Premises. An electron moves at distance r from the centre of mass of positronium (Ps), with total orbital angular momentum L = 0 and fixed total spin of the two electrons. Forces are Coulombic and annihilation is omitted, so 2s and 2p are degenerate; their energy is the zero of E. With electron mass m, the reduced mass is μ = m/2 within Ps and M = 2m/3 for the electron–Ps motion. The model keeps three channels. Outside a core shrunk to r = 0, the 1s channel is free, while 2s and 2p are coupled by the dipole interaction. The Bohr radius is a₀ and the Hartree energy Eₕ.

Where the matrix comes from. Let the vector ξ point from the bound electron to the positron, at angle χ to the direction of the outer electron. The dipole interaction is −e²ξ cos χ/(4πε₀r²). The outer electron has l = 0 with 2s and l = 1 with 2p. The normalised angular functions are 1 and √3 cos χ, so cos χ has the matrix element 1/√3. With both radial functions positive near the origin, the element of ξ is −3√3 a, where a = 4πε₀ħ²/(μe²). Multiplying by 2M/ħ² and adding l(l+1)/r² gives, for the pair of radial functions u,

−u″ + Λu/r² = k²u,   k² = 2ME/ħ²,

Λ = [[0, d], [d, 2]],   d = 6M/μ.

Why degeneracy matters. Both channels share one k, so a constant rotation decouples them at every r. Raising 2p by Δ would add δ = 2MΔ/ħ² to the second diagonal entry of Λ/r², whose lower eigenvalue would then fall off as −d²/(δr⁴).

Why the masses matter. The eigenvalues of Λ are λ(λ+1) = 1 ± √(1+d²). Write the lower one as −(ν² + 1/4), so that λ = −1/2 + iν. Positronium has d = 8, whereas hydrogen with a fixed nucleus has M = μ and d = 6:

Ps⁻: λ(λ+1) = 1 − √65,   ν² = √65 − 5/4,   ν = 2.610

H⁻: λ(λ+1) = 1 − √37,   ν² = √37 − 5/4,   ν = 2.198

The upper eigenchannel is repulsive, and the model leaves it uncoupled from the core.

What the core must supply. Near r = 0 the lower eigenchannel has

u = √(r/ν) [C (r/r₀)^(−iν) + D (r/r₀)^(iν)],

with outward flux Im(u*u′) = |D|² − |C|². Both terms vanish at the origin, so regularity cannot choose between them. Let A and B be the incoming and outgoing 1s amplitudes in the same flux normalisation. We take the core to be a unitary, symmetric, energy-independent scatterer, with its phases absorbed into A, B and the length r₀:

B = −ρA + iτC,   D = iτA − ρC,   τ = √(1 − ρ²),   0 < ρ < 1.

If the outer region returns C = −RD, elimination gives the elastic amplitude

S = B/A = (R − ρ)/(1 − ρR).

Where the series comes from. Below threshold put k = iκ. The decaying solution is √r K(κr), with K the modified Bessel function of order iν. At small y,

K(y) ∝ (y/2)^(−iν)/Γ(1−iν) − (y/2)^(iν)/Γ(1+iν).

Reading off C and D gives

R = exp[−iθ(κ)],   θ(κ) = 2ν ln(κr₀/2) − 2γ,

where γ = Im ln Γ(1+iν) = 0.647 for Ps⁻. The poles of S satisfy ρR = 1, or θ = iη − 2πn with η = −ln ρ and integer n. Hence

Eₙ = −[ħ²zₙ²/(2Mr₀²)] exp(iη/ν),   zₙ = 2 exp[(γ − nπ)/ν].

For η < πν/2, the poles with |Eₙ| < 3Eₕ/16 are resonances between the 1s and the excited threshold. Their widths are Wₙ = −2 Im Eₙ = 2 tan(η/ν) |Re Eₙ|. Positions and widths therefore shrink by the same factor,

Eₙ₊₁/Eₙ = exp(−2π/ν),

which is 1/11.1 for Ps⁻ and 1/17.4 for H⁻, independent of ρ and r₀.

With the assumed values r₀ = 20 a₀ and ρ = 0.9, the Ps⁻ model gives:

n = 1:   Re E = −30.2 meV,   W = 2.44 meV

n = 2:   Re E = −2.72 meV,   W = 0.219 meV

n = 3:   Re E = −0.245 meV,   W = 0.0198 meV

How do these poles show up in elastic scattering? Below threshold |S| = 1, so the plot follows the phase of S against −E for Ps⁻ with r₀ = 20 a₀, for ρ = 0.9 and for a leakier core with ρ = 1/2; vertical lines mark the three positions just listed. Towards threshold, on the left, the phase gains 2π at each resonance in steps of identical shape on the logarithmic axis, and lowering ρ broadens the steps but leaves them a factor of 11.1 apart in energy.

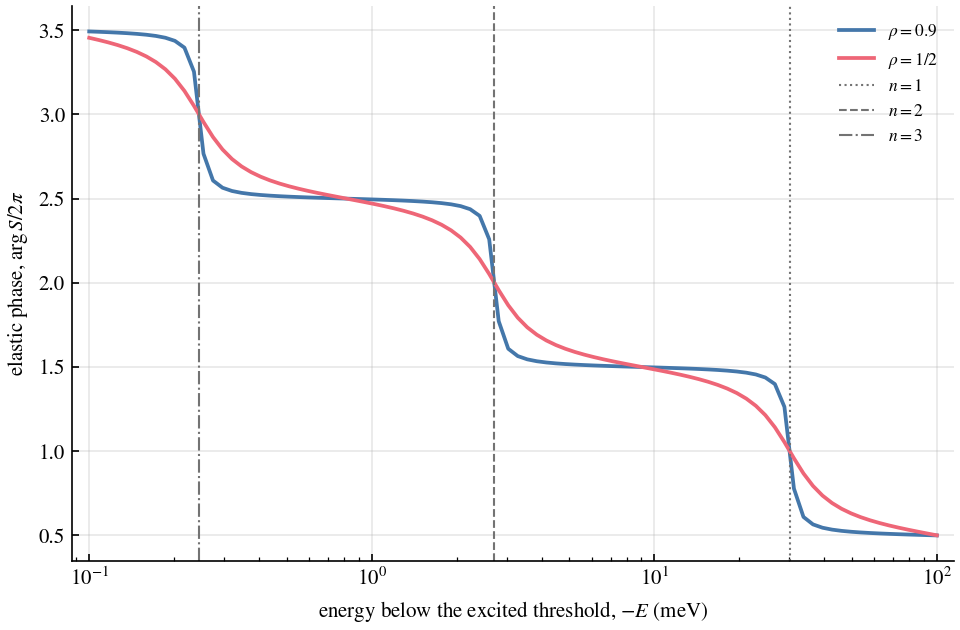

Why excitation starts at a finite value. Above threshold the outgoing wave follows from κ = −ik. Then ln κ = ln k − iπ/2, and R = w exp[−iθ(k)] with w = exp(−πν) = 2.75 × 10⁻⁴. The excitation probability is

P = 1 − |S|² = (1 − ρ²)(1 − w²)/[1 − 2ρw cos θ(k) + ρ²w²].

As k → 0, P stays between positive bounds and oscillates in ln k with period π/ν. One period spans the same energy factor as one step of the series. The mean over a period is (1 − ρ²)(1 − w²)/(1 − ρ²w²) = 0.190. The contrast, (maximum − minimum)/(maximum + minimum), is 2ρw/(1 + ρ²w²) = 4.95 × 10⁻⁴.

At threshold the 1s wave number is q = 1/(2a₀), so the model's mean cross section πP/q² for the chosen spin is 2.39 a₀². The lower eigenvector of Λ sends the fraction (1 + 1/√65)/2 = 0.562 of it into 2s and the rest into 2p.

Comparison with the general statement. The Gailitis–Damburg theorem assumes the coupling Λ/r² beyond a finite radius and a reflecting interior whose response is analytic in E at threshold. A single eigenvalue below −1/4 then gives poles whose ratio tends to exp(−2π/ν) as n → ∞. The model has this ratio at every n, because stretching r by exp(π/ν) rescales E and changes C and D by a common sign.

A finite core breaks this scaling. Replace ours by a hard wall at r₀, closed to 1s, so that the levels obey K(κr₀) = 0. The next order in y multiplies the (y/2)^(iν) term of K by 1 + y²/[4(1+iν)], and the other term by the conjugate. To first order in zₙ², each energy is then its ρ → 1 value times

1 + zₙ²/[2(1 + ν²)].

The numerical zeros of K give E₁/E₂ = 11.511, E₂/E₃ = 11.139 and E₃/E₄ = 11.107, approaching exp(2π/ν) = 11.104.